# Scaled ZORA gives the Dirac levels of hydrogen-like ions

For one electron bound to a point nucleus, the scaled energy of the zeroth-order regular approximation (ZORA) equals the Dirac energy in every bound state. The proof rests on two facts: a change of length scale turns the Dirac equation into the ZORA equation, and the norm that enters the scaling factor is fixed by the ZORA energy itself.

## Premises and conventions

- We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, in which the speed of light is $c=1/\alpha$ = 137.036. Energies exclude the rest energy $c^2$.
- The model is the one-electron Dirac equation for a fixed point nucleus. The potential energy is $V=-Z/r$ with $0<Z<c$.
- The momentum is $\mathbf p=-i\nabla$, and $\boldsymbol\sigma$ is the vector of Pauli matrices.
- A two-component spinor $f$ is called *admissible* if $\int|f|^2\,d^3r$ and $\int|f|^2r^{-1}\,d^3r$ are both finite.

In terms of its large component $\varphi$ and small component $\chi$, the Dirac equation reads

$$
V\varphi+c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=E_D\varphi,\qquad
c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi+(V-2c^2)\chi=E_D\chi. \tag{1}
$$

A Dirac bound state is a solution with $-2c^2<E_D<0$ and admissible $\varphi$ and $\chi$. We normalise it by $\langle\varphi|\varphi\rangle=1$. Its energy is given by the Sommerfeld formula,

$$
E_D=c^2\left[1+\frac{(Z/c)^2}{(n-|\kappa|+\gamma)^2}\right]^{-1/2}-c^2,\qquad
\gamma=\sqrt{\kappa^2-Z^2/c^2}. \tag{2}
$$

Here $n$ is the principal quantum number, and $\kappa=\mp(j+\tfrac12)$ for $j=l\pm\tfrac12$, where $l$ is the orbital quantum number of the large component.

## Problem 1. The ZORA energy and its scaling

Eliminate $\chi$ from (1). Expand the resulting operator in powers of $E_D/D$, where $D=2c^2-V$. Obtain the ZORA equation from the zeroth order, and use the first order to define a scaled energy.

### Solution

Because $E_D>-2c^2$ and $V<0$, the function $D+E_D$ is positive everywhere. The second equation of (1) can therefore be solved for the small component:

$$
\chi=\frac{c}{D+E_D}\,\boldsymbol\sigma\cdot\mathbf p\,\varphi. \tag{3}
$$

Insertion into the first equation gives an equation for the large component,

$$
\left[V+\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{D+E_D}\,\boldsymbol\sigma\cdot\mathbf p\right]\varphi=E_D\varphi. \tag{4}
$$

The pair (3), (4) is equivalent to (1). The energy dependence of the operator is separated by the algebraic identity

$$
\frac1{D+E_D}=\frac1D-\frac{E_D}{D^2}+\frac{E_D^2}{D^2(D+E_D)}.
$$

Keeping the first term replaces the operator in (3) by

$$
X_0=\frac{c}{2c^2-V}\,\boldsymbol\sigma\cdot\mathbf p,\qquad
X_0^\dagger=\boldsymbol\sigma\cdot\mathbf p\,\frac{c}{2c^2-V},
$$

and turns (4) into the ZORA equation,

$$
H_Z\psi=E_Z\psi,\qquad
H_Z=V+\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{D}\,\boldsymbol\sigma\cdot\mathbf p=V+X_0^\dagger DX_0. \tag{5}
$$

A ZORA bound state is a solution with $E_Z<0$ for which $\psi$ and $X_0\psi$ are admissible. We normalise it by $\langle\psi|\psi\rangle=1$.

The second term of the identity contributes $-E_D\,\boldsymbol\sigma\cdot\mathbf p\,(c^2/D^2)\,\boldsymbol\sigma\cdot\mathbf p=-E_DX_0^\dagger X_0$ to the operator in (4). Keeping two terms thus gives an eigenvalue problem of the form

$$
H_Zf=E\,(1+X_0^\dagger X_0)f.
$$

The scaled ZORA energy is defined as the Rayleigh quotient of this problem, evaluated with the ZORA eigenfunction $f=\psi$:

$$
E_{\rm sc}=\frac{E_Z}{1+N},\qquad
N=\langle X_0^\dagger X_0\rangle=\langle X_0\psi|X_0\psi\rangle. \tag{6}
$$

The number $N$ is the squared norm of the ZORA small component $X_0\psi$.

## Problem 2. A dilation connects the two equations

For a Dirac bound state put $\lambda=1+E_D/(2c^2)$ and write $\varphi(\mathbf r)=\lambda^{3/2}\psi(\lambda\mathbf r)$. Show that $\psi$ is a ZORA bound state and find its energy. Show also that every ZORA bound state arises in this way.

### Solution

The range of $E_D$ gives $0<\lambda<1$. Introduce $\mathbf r'=\lambda\mathbf r$. The momentum becomes $\mathbf p=\lambda\mathbf p'$, and the Coulomb potential obeys $V(r)=\lambda V(r')$. Since $2c^2+E_D=2c^2\lambda$, the denominator in (4) acquires the same factor:

$$
2c^2+E_D-V(r)=\lambda\,[2c^2-V(r')]=\lambda D(r').
$$

In the kinetic term the two momenta supply $\lambda^2$ and the denominator supplies $1/\lambda$. Both terms of the operator then carry one factor $\lambda$, and (4) becomes

$$
\lambda\left[V(r')+\boldsymbol\sigma\cdot\mathbf p'\,\frac{c^2}{D(r')}\,\boldsymbol\sigma\cdot\mathbf p'\right]\psi(\mathbf r')=E_D\,\psi(\mathbf r').
$$

The bracket is $H_Z$ in the primed coordinates. Hence $\psi$ solves (5) with

$$
E_Z=\frac{E_D}{\lambda}=\frac{E_D}{1+E_D/(2c^2)}<0. \tag{7}
$$

In (3) the factor from the single momentum cancels the factor from the denominator, so the two components are dilated alike:

$$
\varphi(\mathbf r)=\lambda^{3/2}\psi(\lambda\mathbf r),\qquad
\chi(\mathbf r)=\lambda^{3/2}(X_0\psi)(\lambda\mathbf r). \tag{8}
$$

This dilation preserves norms and admissibility, which makes $\psi$ a normalised ZORA bound state.

For the converse, take a ZORA bound state with any $E_Z<0$ and define

$$
\lambda=\frac1{1-E_Z/(2c^2)},\qquad
E_D=\lambda E_Z=\frac{E_Z}{1-E_Z/(2c^2)}. \tag{9}
$$

Then $0<\lambda<1$ and $1+E_D/(2c^2)=\lambda$, so that $-2c^2<E_D<0$. Every step above can be reversed, and (8) yields a Dirac bound state. The bound states of the two equations therefore correspond one to one. A dilation changes neither the angular dependence nor the number of radial nodes, so partners carry the same labels $n$, $\kappa$ and $m$, where $m$ is the projection of $j$.

## Problem 3. The norm of the ZORA small component

Use the stationarity of the energy under the variation $\psi_s(\mathbf r)=s^{3/2}\psi(s\mathbf r)$, $s>0$, to prove that $N=-E_Z/(2c^2)$ for every ZORA bound state.

### Solution

Write $E_Z=T+\langle V\rangle$, where the kinetic part and the norm $N$ are

$$
T=\int\frac{c^2}{D}\,|\boldsymbol\sigma\cdot\mathbf p\,\psi|^2\,d^3r,\qquad
N=\int\frac{c^2}{D^2}\,|\boldsymbol\sigma\cdot\mathbf p\,\psi|^2\,d^3r.
$$

Admissibility makes $\langle V\rangle$, $N$ and $T=\langle X_0\psi|D|X_0\psi\rangle$ finite.

Each $\psi_s$ is normalised. In its energy expectation value, change the integration variable to $s\mathbf r$. Each momentum gives a factor $s$, and the Coulomb potential becomes $sV$ both in the potential term and in the denominator:

$$
\mathcal E(s)=\langle\psi_s|H_Z|\psi_s\rangle
=\int\frac{s^2c^2}{2c^2-sV}\,|\boldsymbol\sigma\cdot\mathbf p\,\psi|^2\,d^3r+s\langle V\rangle.
$$

The energy functional is stationary at an eigenfunction, so $\mathcal E'(1)=0$. For $s$ near 1, the weight in the integral and its derivative are bounded by constant multiples of $c^2/D$, and we may differentiate under the integral sign. With $V=2c^2-D$,

$$
\left.\frac{d}{ds}\frac{s^2c^2}{2c^2-sV}\right|_{s=1}
=\frac{2c^2}{D}+\frac{c^2V}{D^2}
=\frac{c^2}{D}+2c^2\,\frac{c^2}{D^2}.
$$

The first term on the right is the weight of $T$, and the second is $2c^2$ times the weight of $N$. Stationarity therefore gives the virial relation $T+2c^2N+\langle V\rangle=0$. Because $T+\langle V\rangle=E_Z$, this is

$$
N=-\frac{E_Z}{2c^2}. \tag{10}
$$

## Problem 4. The scaled energy is the Dirac energy

(a) Prove that $E_{\rm sc}=E_D$ for every bound state.

(b) Find the error of the unscaled energy and the weight of the small component in the Dirac state.

(c) Compare the mean radii of the two descriptions.

### Solution

(a) Insert (10) into the definition (6) and compare with (9):

$$
\boxed{E_{\rm sc}=\frac{E_Z}{1-E_Z/(2c^2)}=E_D} \tag{11}
$$

The premises were one electron, $V=-Z/r$ with $0<Z<c$, and an admissible eigenfunction of (5) in the expectation value $N$. No step depended on $n$, $\kappa$ or $m$, so the equality is exact for every bound state of this model.

(b) Equations (9) and (10) give $1+N=1/\lambda$. With (7) and (10) it follows that

$$
E_Z-E_D=NE_D=-\frac{E_D^2}{2c^2\lambda}. \tag{12}
$$

Each unscaled ZORA level lies below its Dirac partner, and its relative error is $N$. By (8), $\langle\chi|\chi\rangle=N$. The share of the small component in the total Dirac norm is therefore

$$
w=\frac{N}{1+N}=1-\lambda=-\frac{E_D}{2c^2}.
$$

(c) Define two densities, each of which integrates to one:

$$
\rho_D=\frac{|\varphi|^2+|\chi|^2}{1+N},\qquad
\rho_Z=\frac{|\psi|^2+|X_0\psi|^2}{1+N}.
$$

Equation (8) says that $\rho_D(\mathbf r)=\lambda^3\rho_Z(\lambda\mathbf r)$. Multiplying by $r$ and integrating gives

$$
\langle r\rangle_Z=\lambda\,\langle r\rangle_D. \tag{13}
$$

Thus the scaled energy equals the Dirac energy, while the ZORA density is the Dirac density contracted by the factor $\lambda$.

## Problem 5. Moving the zero of the potential

Replace $V$ by $V+\Delta$, with a constant $\Delta<2c^2$, in both $H_Z$ and $X_0$. Find how $E_Z$ and $E_{\rm sc}$ change for the states of Problem 2.

### Solution

In (1) the constant can be absorbed into the eigenvalue, so the Dirac level moves to $E_D+\Delta$.

In the ZORA equation the constant also enters the denominator. Put $\mu=1-\Delta/(2c^2)>0$ and $\mathbf r'=\mu\mathbf r$. Then $2c^2-\Delta-V(r)=\mu D(r')$, and the steps of Problem 2 turn the shifted Hamiltonian into $\mu H_Z+\Delta$ in the primed coordinates. Its eigenfunction is $\mu^{3/2}\psi(\mu\mathbf r)$. Using (10), its eigenvalue is

$$
E_Z(\Delta)=\mu E_Z+\Delta=E_Z+(1+N)\Delta. \tag{14}
$$

The factors $\mu$ cancel in $X_0$, as the factors $\lambda$ did in (8), so $N$ keeps its value. Dividing (14) by $1+N$ gives

$$
E_{\rm sc}(\Delta)=E_D+\Delta.
$$

The unscaled level moves by $N\Delta$ more than the Dirac level does, and the scaling removes this excess.

## Problem 6. The states with $\kappa=-n$ in closed form

Let $\Omega_{\kappa m}$ be the normalised spherical spinors, with phases such that $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m}=-\Omega_{-\kappa m}$. For a radial function $P(r)$, with a prime now denoting $d/dr$, they satisfy

$$
\boldsymbol\sigma\cdot\mathbf p\;\frac{P}{r}\,\Omega_{\kappa m}
=\frac ir\left(P'+\frac{\kappa}{r}P\right)\Omega_{-\kappa m}.
$$

Solve the ZORA equation for $\kappa=-n$, and verify (10) and (11) without using either dilation argument.

### Solution

Write $\psi=(P/r)\,\Omega_{\kappa m}$ and $X_0\psi=i(Q/r)\,\Omega_{-\kappa m}$. Since $H_Z=V+c\,\boldsymbol\sigma\cdot\mathbf p\,X_0$, applying the spinor identity twice gives

$$
Q=\frac cD\left(P'+\frac\kappa rP\right),\qquad
-c\left(Q'-\frac\kappa rQ\right)-\frac ZrP=E_ZP.
$$

For $\kappa=-n$ try $P=A\,r^\nu e^{-br}$ and $Q=-tP$, with constants $\nu$, $b$, $t$ and a normalisation factor $A$. The two equations reduce to

$$
\frac{n-\nu}{r}+b=t\left(2c+\frac{Z}{cr}\right),\qquad
ct\left(\frac{n+\nu}{r}-b\right)-\frac Zr=E_Z.
$$

They hold for all $r$ if the constant terms and the terms in $1/r$ match separately:

$$
b=2ct,\qquad n-\nu=\frac{tZ}{c},\qquad n+\nu=\frac{Z}{ct},\qquad E_Z=-ctb.
$$

The product of the two middle conditions is $n^2-\nu^2=Z^2/c^2$. Admissibility requires $\nu>0$, so $\nu=\gamma$. The ratio of the same two conditions fixes $t^2$, and the solution is

$$
t=\frac{Z}{c(n+\gamma)},\qquad t^2=\frac{n-\gamma}{n+\gamma},\qquad b=2ct,\qquad E_Z=-2c^2t^2. \tag{15}
$$

Because $Q$ is a constant multiple of the normalised $P$, we have $N=\int_0^\infty Q^2\,dr=t^2$. This equals $-E_Z/(2c^2)$ and confirms (10). The scaled energy is

$$
E_{\rm sc}=-\frac{2c^2t^2}{1+t^2}=c^2\left(\frac\gamma n-1\right). \tag{16}
$$

For $|\kappa|=n$ the bracket in (2) equals $n^2/\gamma^2$, so the Sommerfeld formula gives the same expression and confirms (11).

The integral $\int_0^\infty r^ke^{-2br}dr=\Gamma(k+1)/(2b)^{k+1}$, valid for $k>-1$, gives $\langle1/r\rangle=b/\gamma$ and, with it,

$$
\langle V\rangle=-\frac{Zb}{\gamma},\qquad
T=t^2\left(2c^2+\frac{Zb}{\gamma}\right),\qquad
\langle r\rangle_Z=\frac{2\gamma+1}{2b}. \tag{17}
$$

## Problem 7. The 2p₃/₂ level of Pb⁸¹⁺

Treat the one-electron lead ion as a point nucleus with $Z$ = 82. All numbers below belong to this model.

(a) Compute $E_Z$, $N$ and $E_{\rm sc}$ for the $2p_{3/2}$ level, and compare with (2).

(b) Check the virial relation of Problem 3.

(c) Compare the error of unscaled ZORA with that of the Schrödinger energy $E_{\rm nr}=-Z^2/(2n^2)$.

(d) Find the weight of the small component, the mean radii, and the effect of raising the potential by $\Delta$ = 100 hartree.

### Solution

(a) The level has $n=2$, $l=1$ and $j=\tfrac32$. Hence $\kappa=-2=-n$, and Problem 6 applies. The ratio $Z/c$ = 0.59838 is below one, as the premises require. Equations (2) and (15) give $\gamma$ = 1.90839, $t$ = 0.15310 and $b$ = 41.961 bohr⁻¹.

The unscaled energy is $E_Z=-2c^2t^2$ = -880.36 hartree, and the norm is $N=t^2$ = 0.023440. Dividing $E_Z$ by $1+N$ gives $E_{\rm sc}$ = -860.20 hartree. The Sommerfeld formula gives $E_D$ = -860.20 hartree, the same value.

(b) From (17), $T$ = 922.63 hartree and $\langle V\rangle$ = -1802.99 hartree. Their sum is -880.36 hartree, which reproduces $E_Z$. It cancels $2c^2N$ = 880.36 hartree, as the virial relation demands.

(c) The four energies are collected in the table.

| Description | Energy (hartree) | Energy (keV) | Energy minus $E_D$ (eV) |
|---|---|---|---|
| Schrödinger | -840.50 | -22.871 | 536.1 |
| ZORA | -880.36 | -23.956 | -548.7 |
| Scaled ZORA | -860.20 | -23.407 | 0 |
| Dirac | -860.20 | -23.407 | 0 |

The two nonzero errors are related. For a state with $\kappa=-n$, (16) gives $1+E_D/c^2=\gamma/n$. Squaring this and using $\gamma^2=n^2-Z^2/c^2$ yields $E_{\rm nr}-E_D=E_D^2/(2c^2)$. Comparison with (12) then shows that

$$
E_Z-E_D=-\frac{E_{\rm nr}-E_D}{\lambda}.
$$

Here $\lambda$ = 0.97710. The unscaled ZORA level therefore lies farther below the Dirac level than the Schrödinger level lies above it.

Compared with the Dirac level, the Schrödinger level is too high and the unscaled ZORA level too low at every nuclear charge $Z<c$, while the scaled ZORA level is exact. The figure shows the relative error $(E-E_D)/|E_D|$ of each against $Z$, with $n=2$ and $\kappa=-2$ held fixed. The two nonzero errors, $w$ for the Schrödinger energy and $-N$ for unscaled ZORA, grow in size roughly as $Z^2$ and reach 2.29 and −2.34 percent at lead.

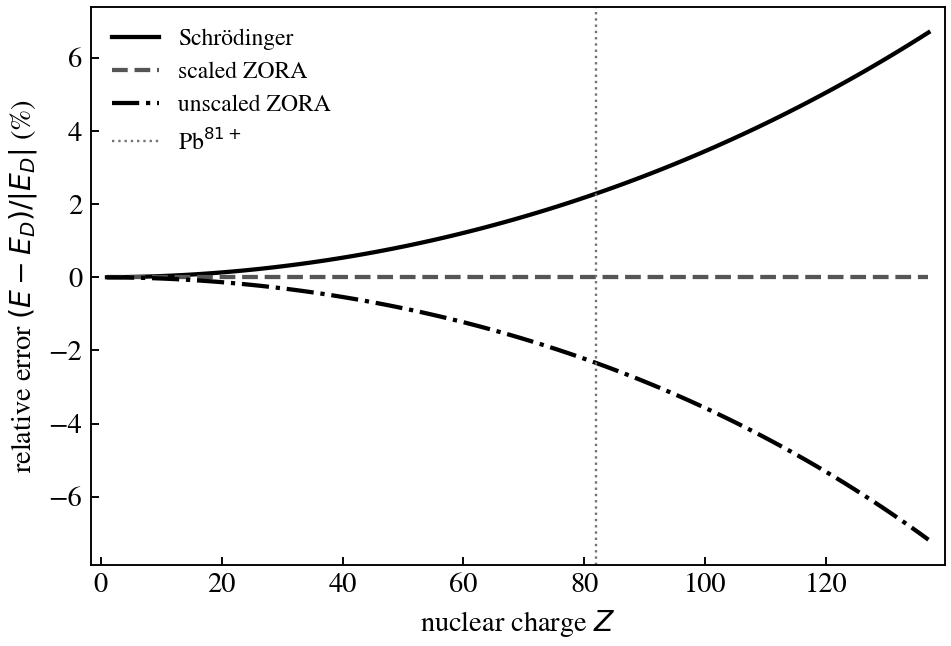

(d) The small component carries a share $w=1-\lambda$ of the Dirac norm, which is 2.29 percent. Equations (17) and (13) give $\langle r\rangle_Z$ = 3.037 pm and $\langle r\rangle_D$ = 3.108 pm, so the ZORA density is contracted by the same percentage.

By (14), raising the potential by 100 hartree raises the unscaled level by 102.34 hartree. The scaled level and the Dirac level both rise by 100 hartree. Measured from the potential at infinity, the scaled ZORA binding energy of the $2p_{3/2}$ electron in Pb⁸¹⁺ is thus 23.407 keV for either choice of zero, equal to the point-nucleus Dirac value.